Torque between two weakly birefringent plates with anisotropies of opposite sign

PROBLEM

Two thick, flat, uniaxial plates face each other across a vacuum gap. Both are model crystals, defined by the assumed parameters below. In each, the optic axis lies in the plane of the surface. The angle θ runs from the axis of plate 1 to the axis of plate 2.

Given conditions:
- temperature T = 300 K
- gap d = 5 nm
- angle θ = 30°
- square faces of side L = 0.1 mm, with edge effects ignored

Assumed model parameters (static permittivities along and across the optic axis):
- plate 1: ε∥ = 2.3, ε⊥ = 2.6
- plate 2: ε∥ = 2.8, ε⊥ = 2.4
- one resonance energy for both plates and both directions: ħω₀ = 6 eV

At imaginary frequency iξ, each permittivity follows the assumed form

ε(iξ) = 1 + [ε(0) − 1]/(1 + ξ²/ω₀²).

Find the torque per area on plate 2, the total torque, and the angle at which the plates settle. Count the torque as positive if it increases θ. Work in the non-retarded limit, to leading order in the reflection product and in the anisotropies D = ε∥ − ε⊥.

SOLUTION

Step 1. What does one plate look like from the gap?

In the non-retarded limit the speed of light is treated as infinite, so an electrostatic potential suffices. Here d is less than one fifth of c/ω₀ = 32.9 nm.

Take a potential with in-plane wavevector of magnitude k, at angle φ to the optic axis. In the gap it varies as exp(±kz). In the plate it decays as exp(−κ|z|), with |z| the depth. Gauss's law without free charge, ∇·(ε∇V) = 0, gives

ε⊥κ² = k²(ε∥cos²φ + ε⊥sin²φ).

Pause and predict: which single permittivity would an isotropic plate need to respond in the same way?

The surface normal is perpendicular to the optic axis, so the normal displacement involves ε⊥κ. An isotropic plate would have εk in its place. Hence

ε_eff = ε⊥κ/k = √[ε⊥(ε∥cos²φ + ε⊥sin²φ)].

Let the incoming potential have amplitude 1 at the surface and the reflected one −r. Continuity of potential and of normal displacement requires 1 + r = ε_eff(1 − r), so

r = (ε_eff − 1)/(ε_eff + 1).

Step 2. From reflection to free energy

A round trip across the gap multiplies the potential by r₁r₂exp(−2kd). For local, linear, nonmagnetic plates in thermal equilibrium, the non-retarded Lifshitz formula gives the free energy per area:

F = k_BT Σ′ ∫ d²k/(2π)² ln[1 − r₁r₂exp(−2kd)].

The sum runs over n = 0, 1, 2, … with ξₙ = 2πnk_BT/ħ. The prime gives the n = 0 term half weight.

To leading order in the reflection product, ln(1 − X) becomes −X. The radial integral is ∫₀^∞ k exp(−2kd) dk = 1/(4d²), which leaves

F = −[k_BT/(16π²d²)] Σ′ ∫₀^2π r₁(φ) r₂(φ − θ) dφ.

Step 3. Which part knows about the angle?

Expand to first order in D:

ε_eff ≈ ε⊥ + ½D cos²φ.

Since dr/dε = 2/(ε + 1)², this gives

r ≈ r⁰ + a(1 + cos 2φ), with r⁰ = (ε⊥ − 1)/(ε⊥ + 1) and a = D/[2(ε⊥ + 1)²].

Pause and predict: if only one plate were anisotropic, would there be a torque?

No. With the other reflection coefficient constant, the integral over all φ does not depend on θ. The leading angular term therefore needs one factor a from each plate:

∫₀^2π a₁cos 2φ · a₂cos 2(φ − θ) dφ = πa₁a₂cos 2θ.

The angle-dependent free energy per area is

F_θ = −[k_BT cos 2θ/(64πd²)] S,

S = Σ′ D₁D₂/[(ε⊥₁ + 1)²(ε⊥₂ + 1)²].

Step 4. Differentiate

The torque per area is M = −∂F_θ/∂θ:

M = −[k_BT sin 2θ/(32πd²)] S.

S has no unit. The prefactor has the unit J/m², which equals N·m per m², as a torque per area must.

Pause and predict: D₁ is negative and D₂ is positive. Which way does plate 2 turn from θ = 30°?

In the assumed model every permittivity has the same frequency factor, so D₁D₂ is negative at every ξₙ. Thus S < 0 and M > 0 for 0 < θ < 90°. The axes turn away from parallel alignment.

Step 5. Evaluate the sum

The static anisotropies are D₁(0) = -0.3 and D₂(0) = 0.4. Write u = ξ/ω₀ and C = ε⊥(0) − 1 for each plate. The summand becomes

f(u) = D₁(0)D₂(0)(1 + u²)² / {[2(1 + u²) + C₁]²[2(1 + u²) + C₂]²}.

Successive terms are spaced by

t = 2πk_BT/(ħω₀) = 0.0271.

Adding the terms through n = N = 1000, with half weight at n = 0, gives

S = −0.0444.

Pause and predict: how can you bound the terms left out?

Both C values are positive, so |f(u)| < |D₁(0)D₂(0)|/(16u⁴). Also, the sum of n⁻⁴ over n > N is less than 1/(3N³). The omitted tail is therefore smaller in magnitude than

|D₁(0)D₂(0)|/(48t⁴N³) = 4.7 × 10⁻⁶,

which is less than one thousandth of |S|.

Step 6. Insert the units

The prefactor without its sign and angle is

k_BT/(32πd²) = 1.65 × 10⁻⁶ J/m².

At θ = 30°, sin 2θ = 0.866, and

M = −(1.65 × 10⁻⁶ J/m²) × (0.866) × (−0.0444) = 6.34 × 10⁻⁸ N·m per m².

Multiplying by the area L² gives the total torque:

ML² = 6.34 × 10⁻¹⁶ N·m.

Step 7. Where do the plates settle?

Pause and predict: M vanishes at both θ = 0 and θ = 90°. Which one is stable?

Because S < 0, F_θ is a positive constant times cos 2θ. It is largest at 0 and smallest at 90°. The plates settle with their optic axes crossed. If D₁ and D₂ had the same sign at every ξₙ, S would be positive and the parallel position would be stable.

The angle θ is varied from parallel to crossed axes in the plot of M, with T = 300 K and d = 5 nm held fixed. For the model pair, with D₁ < 0, the torque is positive between the two end positions and drives the plates towards crossed axes. Changing only the static ε∥ of plate 1 to 2.9 makes D₁ positive and reverses the torque, which then drives the plates towards parallel axes.

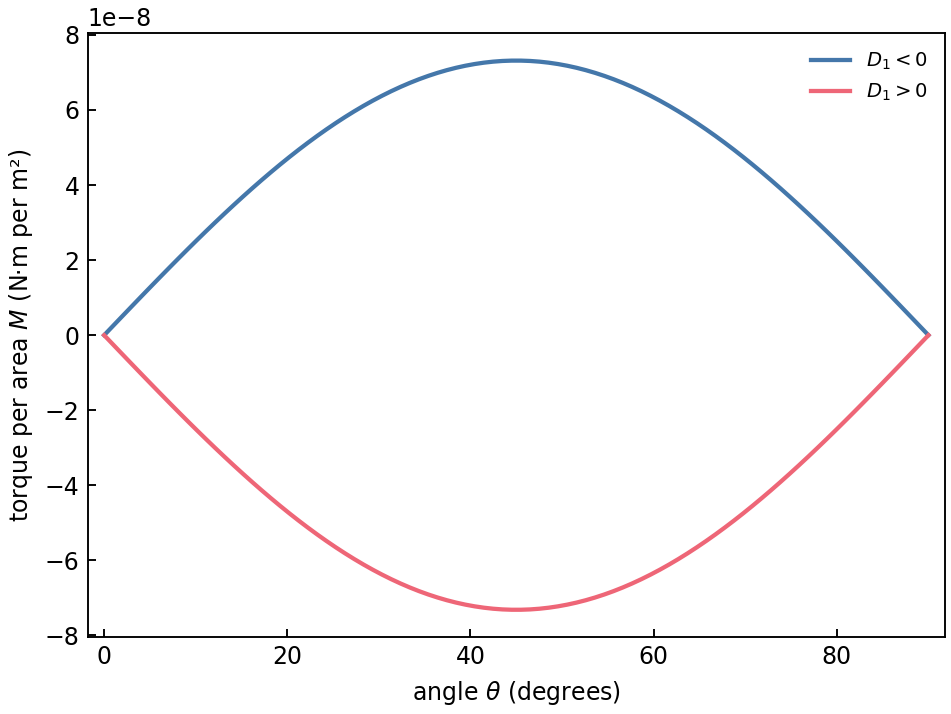

Step 8. Test the two expansions

Write R = r₁(φ)r₂(φ − θ) for the n = 0 term. The series ln(1 − X) = −Σ Xᵐ/m and the radial integral ∫₀^∞ k exp(−2mkd) dk = 1/(4m²d²) turn the integral of k ln[1 − R exp(−2kd)] over k into −Σ Rᵐ/(4m³d²), with m = 1, 2, 3, …

Take the terms m = 1 to 8 and the full ε_eff. At the stated angle and with the assumed static permittivities, the n = 0 torque is then 1.08 times its leading-order value.

ANSWER

For this model pair, the torque per area on plate 2 is 6.34 × 10⁻⁸ N·m per m² and the total torque is 6.34 × 10⁻¹⁶ N·m. Both are directed towards larger θ, and the stable angle is 90°.